# Spinodal wavelength and rupture time of an ultrathin film

## 1. Premises and conventions

A liquid film lies on a flat, rigid, horizontal solid. The coordinate $x$ runs along the solid, $y$ points from the solid ($y=0$) into the liquid, and the free surface is at $y=h(x,t)$. Subscripts $x,y,t$ denote partial derivatives; a prime denotes the derivative of a function of one variable.

1. The liquid is incompressible and Newtonian, with constant viscosity $\mu$ and constant surface tension $\gamma$.
2. There is no slip at the solid: the velocity $(u,v)$ vanishes at $y=0$.
3. The gas has uniform pressure $p_g$ and exerts no shear stress on the liquid.
4. Inertia and gravity are left out. No liquid evaporates, condenses or enters the solid.
5. The thickness varies over a lateral length $\ell$ with $h/\ell\ll1$. Terms smaller by $(h/\ell)^2$ are dropped in Sections 2 to 7; Section 8 restores them for the linear problem.
6. The two surfaces of the film interact with a local energy per unit area
$$W(h)=-\frac{A}{12\pi h^2},\qquad A>0 .$$

With this sign of $A$, the energy falls as the film thins. The corresponding film pressure, counted as a contribution to the pressure in the liquid, is
$$\phi(h)=W'(h)=\frac{A}{6\pi h^3}.$$
The disjoining pressure in the convention $\Pi=-W'$ is then $\Pi=-\phi$, which is negative.

**Result to be derived.** For a uniform film of thickness $h_0$, the fastest-growing mode has wavelength $\lambda_m$ and exponential growth time $\tau_m$:
$$\boxed{\lambda_m=4\pi^{3/2}h_0^2\sqrt{\frac{\gamma}{A}},\qquad \tau_m=\frac{48\pi^2\mu\gamma h_0^5}{A^2}}$$

## 2. Pressure in the film

For small slopes, $\sqrt{1+h_x^2}\simeq1+h_x^2/2$. Per unit width, and up to a constant, the surface and interaction energy is
$$E[h]=\int\left[\frac{\gamma}{2}h_x^2+W(h)\right]dx .$$

Displace the surface by $\delta h$, with $\delta h$ periodic or zero at the ends. Integration by parts gives
$$\delta E=\int\left[\gamma h_x\,\delta h_x+W'(h)\,\delta h\right]dx
=\int\left[-\gamma h_{xx}+\phi(h)\right]\delta h\,dx .$$

The surface has no mass, so the work of the pressure difference, $\int(p-p_g)\,\delta h\,dx$, equals $\delta E$. Since $\delta h$ is arbitrary,
$$p=p_g-\gamma h_{xx}+\phi(h). \tag{1}$$

The viscous normal stress is missing from (1) because of premise 5. Let $U$ be the scale of $u$. Continuity makes $v$ of order $Uh/\ell$, so $2\mu v_y$ is of order $\mu U/\ell$. The pressure that drives the flow is of order $\mu U\ell/h^2$. The ratio is of order $(h/\ell)^2$.

The two terms in (1) act in opposite directions:

- At a thin spot $h_{xx}>0$, so surface tension lowers the pressure and draws liquid in.
- At a thin spot $\phi$ is raised, because $\phi'(h)=-A/(2\pi h^4)<0$. This pushes liquid out.

## 3. Velocity and flux

Without inertia, the momentum balance along $x$ is $p_x=\mu(u_{xx}+u_{yy})$. The term $u_{xx}$ is smaller than $u_{yy}$ by $(h/\ell)^2$. By the same scaling, the balance along $y$ makes the variation of $p$ across the film smaller than $p$ by $(h/\ell)^2$. Hence $p=p(x,t)$ and
$$\mu u_{yy}=p_x .$$

The boundary conditions are $u=0$ at $y=0$ and $u_y=0$ at $y=h$. Integrating once and using the second condition,
$$\mu u_y=-p_x(h-y).$$
Integrating again and using the first,
$$u=-\frac{p_x}{\mu}\left(hy-\frac{y^2}{2}\right).$$

The volume flux per unit width is
$$Q=\int_0^h u\,dy=-\frac{p_x}{\mu}\left(\frac{h^3}{2}-\frac{h^3}{6}\right)=-\frac{h^3}{3\mu}\,p_x. \tag{2}$$

The factor 3 comes from the no-slip wall together with the stress-free surface.

## 4. Evolution equation

Liquid volume is conserved, so the film thickens where the flux converges: $h_t+Q_x=0$. With (1) and (2),
$$h_t=\frac{\partial}{\partial x}\left\{\frac{h^3}{3\mu}\frac{\partial}{\partial x}\left[-\gamma h_{xx}+\frac{A}{6\pi h^3}\right]\right\}. \tag{3}$$

A uniform film $h=h_0$ satisfies (3) at rest. The question is whether small modulations grow.

## 5. Linear growth rate

Write $h=h_0+\eta(x,t)$ with $|\eta|\ll h_0$ and keep first-order terms. Then
$$\phi(h_0+\eta)=\phi(h_0)+\phi'(h_0)\,\eta+O(\eta^2),\qquad \phi'(h_0)=-\frac{A}{2\pi h_0^4}.$$

The pressure gradient is already of first order:
$$p_x=-\gamma\eta_{xxx}+\phi'(h_0)\,\eta_x .$$
The factor $h^3$ in (2) may therefore be replaced by $h_0^3$; its first-order variation would multiply a first-order gradient. Equation (3) becomes
$$\eta_t=\frac{h_0^3}{3\mu}\left[-\gamma\eta_{xxxx}-\frac{A}{2\pi h_0^4}\,\eta_{xx}\right].$$

Insert $\eta=a(t)\cos kx$. Since $\eta_{xx}=-k^2\eta$ and $\eta_{xxxx}=k^4\eta$,
$$\dot a=s(k)\,a,\qquad s(k)=\frac{h_0^3k^2}{3\mu}\left[\frac{A}{2\pi h_0^4}-\gamma k^2\right]. \tag{4}$$

A mode grows when $s>0$, that is for $0<k<k_c$ with
$$k_c^2=\frac{A}{2\pi\gamma h_0^4}.$$

Modes with $k>k_c$ decay. The term $k^2$ outside the bracket slows long waves, because liquid must travel farther to feed them. The surface-tension term suppresses short waves. The maximum lies between these limits.

**Modulation in two directions.** Let $z$ be the second coordinate along the solid. The steps of Section 3 apply to each lateral component, so the flux is $-(h^3/3\mu)\nabla p$, and $h_{xx}$ in (1) becomes $\nabla^2h$. For $\eta=a\cos(k_xx+k_zz)$, equation (4) follows again with $k^2=k_x^2+k_z^2$. The linear theory selects a wavelength but no direction.

## 6. The fastest mode

Define $k_m^2=k_c^2/2$, so that
$$k_m^2=\frac{A}{4\pi\gamma h_0^4}.$$

Equation (4) can then be written as a completed square:
$$s(k)=\frac{\gamma h_0^3}{3\mu}\,k^2\left(2k_m^2-k^2\right)
=\frac{\gamma h_0^3}{3\mu}\left[k_m^4-(k^2-k_m^2)^2\right]. \tag{5}$$

The subtracted square is non-negative and vanishes for positive $k$ at $k=k_m$ alone. This is therefore the unique maximum. Its wavelength is
$$\lambda_m=\frac{2\pi}{k_m}=2\pi h_0^2\sqrt{\frac{4\pi\gamma}{A}}=4\pi^{3/2}h_0^2\sqrt{\frac{\gamma}{A}}. \tag{6}$$

Its growth rate is
$$s_m=\frac{\gamma h_0^3}{3\mu}\,k_m^4
=\frac{\gamma h_0^3}{3\mu}\cdot\frac{A^2}{16\pi^2\gamma^2h_0^8}
=\frac{A^2}{48\pi^2\mu\gamma h_0^5}.$$

The growth time is the reciprocal:
$$\tau_m=\frac1{s_m}=\frac{48\pi^2\mu\gamma h_0^5}{A^2}. \tag{7}$$

In the time $\tau_m$ the amplitude grows by the factor $e$. The scalings follow directly:

- Halving $h_0$ divides the wavelength by 4 and the growth time by 32.
- Doubling $A$ divides the wavelength by $\sqrt2$ and the growth time by 4.
- Doubling $\mu$ doubles the growth time and leaves the wavelength unchanged.

### From growth time to a rupture estimate

Let the fastest mode start with amplitude $a_0$, where $0<a_0<h_0$. In the linear solution the smallest thickness is
$$h_{\min}(t)=h_0-a_0e^{t/\tau_m}.$$

Define the linear rupture time $t_r$ by extrapolating this expression to $h_{\min}=0$:
$$t_r=\tau_m\ln\frac{h_0}{a_0}. \tag{8}$$

The time $\tau_m$ sets the scale, and the initial amplitude enters through a logarithm. Equation (8) is an estimate by definition: the extrapolation ends at $|\eta|=h_0$, outside the premise $|\eta|\ll h_0$ of the linear theory.

### Sharpness of the selection

Let $\kappa=k/k_m$. Equation (5) gives
$$\frac{s(k)}{s_m}=1-(1-\kappa^2)^2 .$$

Suppose modes of different $k$ start with equal amplitudes. At time $t$, the amplitude of mode $\kappa$ relative to that of the fastest mode is
$$\exp\left[-\frac{t}{\tau_m}(1-\kappa^2)^2\right].$$

At $t=t_r$ this ratio equals one half when
$$(1-\kappa^2)^2=b^2,\qquad b=\sqrt{\frac{\ln2}{\ln(h_0/a_0)}} .$$

If $b<1$, there are two solutions, $\kappa^2=1\pm b$. The band of wavelengths with at least half the largest amplitude is therefore
$$\frac{\lambda_m}{\sqrt{1+b}}\le\lambda\le\frac{\lambda_m}{\sqrt{1-b}}. \tag{9}$$

A smaller initial amplitude gives a smaller $b$ and a narrower band.

## 7. Second route: energy and dissipation

The growth rate can also be found without linearising (3). Take $h=h_0+a(t)\cos kx$ and average over one wavelength, denoted by $\langle\cdot\rangle$.

**Energy.** The term $W'(h_0)\,\eta$ averages to zero. Since $\langle\cos^2kx\rangle=\langle\sin^2kx\rangle=1/2$, the energy change per unit area to second order is
$$\Delta e=\frac{a^2}{4}\left[\gamma k^2+W''(h_0)\right],\qquad W''(h_0)=-\frac{A}{2\pi h_0^4}.$$

It is negative for $0<k<k_c$. In that range the interaction energy released exceeds the cost of the added surface.

**Dissipation.** With $G=-p_x$, Section 3 gives $u_y=G(h-y)/\mu$ and $Q=Gh^3/(3\mu)$. The viscous dissipation per unit area is
$$\int_0^h\mu u_y^2\,dy=\frac{G^2h^3}{3\mu}=\frac{3\mu Q^2}{h^3}.$$

Volume conservation, $\dot a\cos kx+Q_x=0$, gives $Q=-(\dot a/k)\sin kx$ when there is no mean flux. To second order the average dissipation is
$$\left\langle\frac{3\mu Q^2}{h_0^3}\right\rangle=\frac{3\mu\dot a^2}{2k^2h_0^3}.$$

**Balance.** No external work is done, so the energy lost equals the energy dissipated:
$$\frac{a\dot a}{2}\left[\gamma k^2+W''(h_0)\right]=-\frac{3\mu\dot a^2}{2k^2h_0^3}.$$

For $\dot a\ne0$, division by $\dot a$ gives
$$\frac{\dot a}{a}=-\frac{k^2h_0^3}{3\mu}\left[\gamma k^2+W''(h_0)\right],$$
which is (4).

## 8. Correction for finite $kh_0$

Premise 5 can be removed from the linear problem while the other premises are kept. Let
$$v=V(y)\cos kx,\qquad u=-\frac{V'}{k}\sin kx,$$
which satisfies $u_x+v_y=0$. The $x$-momentum balance gives the pressure perturbation
$$p_1=\frac{\mu}{k^2}\left(V'''-k^2V'\right)\cos kx .$$
The $y$-momentum balance then requires
$$V''''-2k^2V''+k^4V=0 .$$

The conditions are:

- **Solid, $y=0$:** $V=V'=0$.
- **No shear stress at the surface, $y=h_0$:** $V''+k^2V=0$.
- **Normal stress at the surface:** $p_1-2\mu v_y=\left[\gamma k^2+\phi'(h_0)\right]\eta$.
- **Motion of the surface:** $\dot a=V(h_0)$.

The surface conditions may be applied at $y=h_0$ because the unperturbed liquid is at rest with uniform pressure.

Set $\xi=ky$, $q=kh_0$ and $V=Bf(\xi)$. The general solution combines $\sinh\xi$, $\cosh\xi$, $\xi\sinh\xi$ and $\xi\cosh\xi$. The wall conditions leave the combinations $\sinh\xi-\xi\cosh\xi$ and $\xi\sinh\xi$. The shear condition fixes their ratio:
$$f=(\cosh q+q\sinh q)(\sinh\xi-\xi\cosh\xi)+q\cosh q\;\xi\sinh\xi .$$

At the surface this function gives
$$f(q)=\sinh q\cosh q-q,\qquad f'''(q)-3f'(q)=-2(\cosh^2q+q^2).$$

The normal-stress condition becomes
$$-2\mu kB(\cosh^2q+q^2)=\left[\gamma k^2+\phi'(h_0)\right]a .$$
With $\dot a=Bf(q)$, the growth rate is
$$s_{\rm full}=-\frac{\gamma k^2+\phi'(h_0)}{2\mu k}\;\frac{\sinh q\cosh q-q}{\cosh^2q+q^2}.$$

Divided by (4) at the same $k\ne k_c$, this is
$$R(q)=\frac{s_{\rm full}}{s}=\frac{3(\sinh q\cosh q-q)}{2q^3(\cosh^2q+q^2)}. \tag{10}$$

To the order needed,
$$\sinh q\cosh q-q=\frac{2q^3}{3}+\frac{2q^5}{15}+\dots,\qquad \cosh^2q+q^2=1+2q^2+\dots,$$
and therefore
$$R(q)=1-\frac{9}{5}q^2+O(q^4).$$

The long-wave theory thus overestimates the growth rate by a relative amount of order $(kh_0)^2$. Since $\sinh2q>2q$ for $q>0$, $R$ is positive, and the stability limit $k_c$ is unchanged.

## 9. Numerical illustration: water film on a fluoropolymer layer

Consider a model of an aqueous film of thickness $h_0=$ 5 nm left on a fluoropolymer layer during wafer drying. The model takes the following assumed parameters:

- interaction constant $A=$ 10⁻²⁰ J,
- surface tension $\gamma=$ 0.07 N/m,
- viscosity $\mu=$ 0.001 Pa s,
- initial amplitude of the fastest mode $a_0=$ 0.1 nm.

The numbers below belong to this model and its premises.

The growth rate $s(k)$ from (4) is plotted against the wavenumber for this film, with $h_0=$ 5 nm, $A=$ 10⁻²⁰ J, $\gamma=$ 0.07 N/m and $\mu=$ 0.001 Pa s held fixed. It rises from zero to a single maximum at $k_m=$ 4.26 µm⁻¹, then falls through zero at $k_c=$ 6.03 µm⁻¹, beyond which modulations decay.

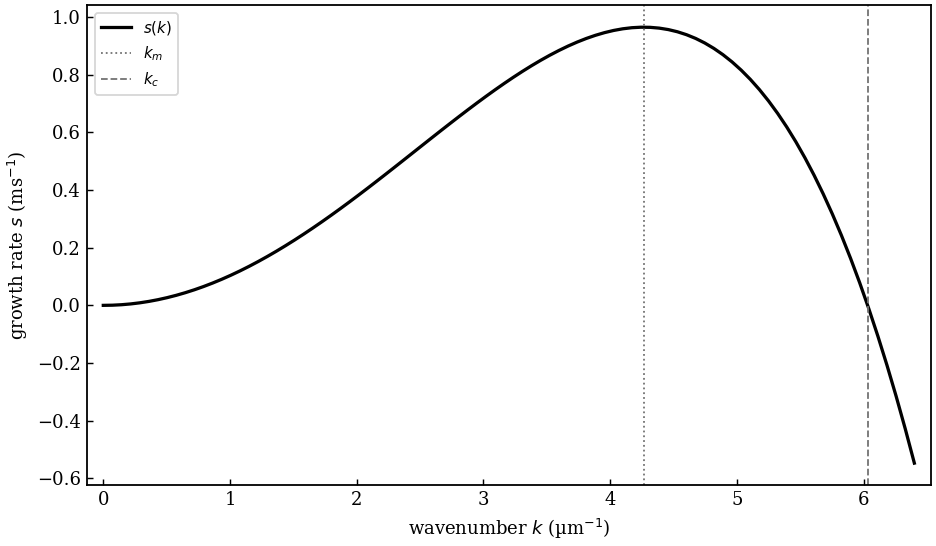

**Wavelength.** Equation (6) gives
$\lambda_m=$ 1470 nm.

**Growth time.** Equation (7) gives
$\tau_m=$ 1.04 ms.

**Linear rupture time.** The logarithm in (8) is $\ln(h_0/a_0)=$ 3.91, so
$t_r=$ 4.05 ms.

**Selected band.** Here $b=$ 0.421, which is below 1. For equal initial amplitudes, (9) gives wavelengths from 1240 nm to 1940 nm.

**Long-wave premise.** At the fastest mode, $k_mh_0=$ 0.0213. By (10), the full viscous flow lowers the growth rate at this wavenumber by 0.082 %.

In this model, the fastest modulation has a wavelength of 1470 nm, and its linear extrapolation reaches the solid after 4.05 ms.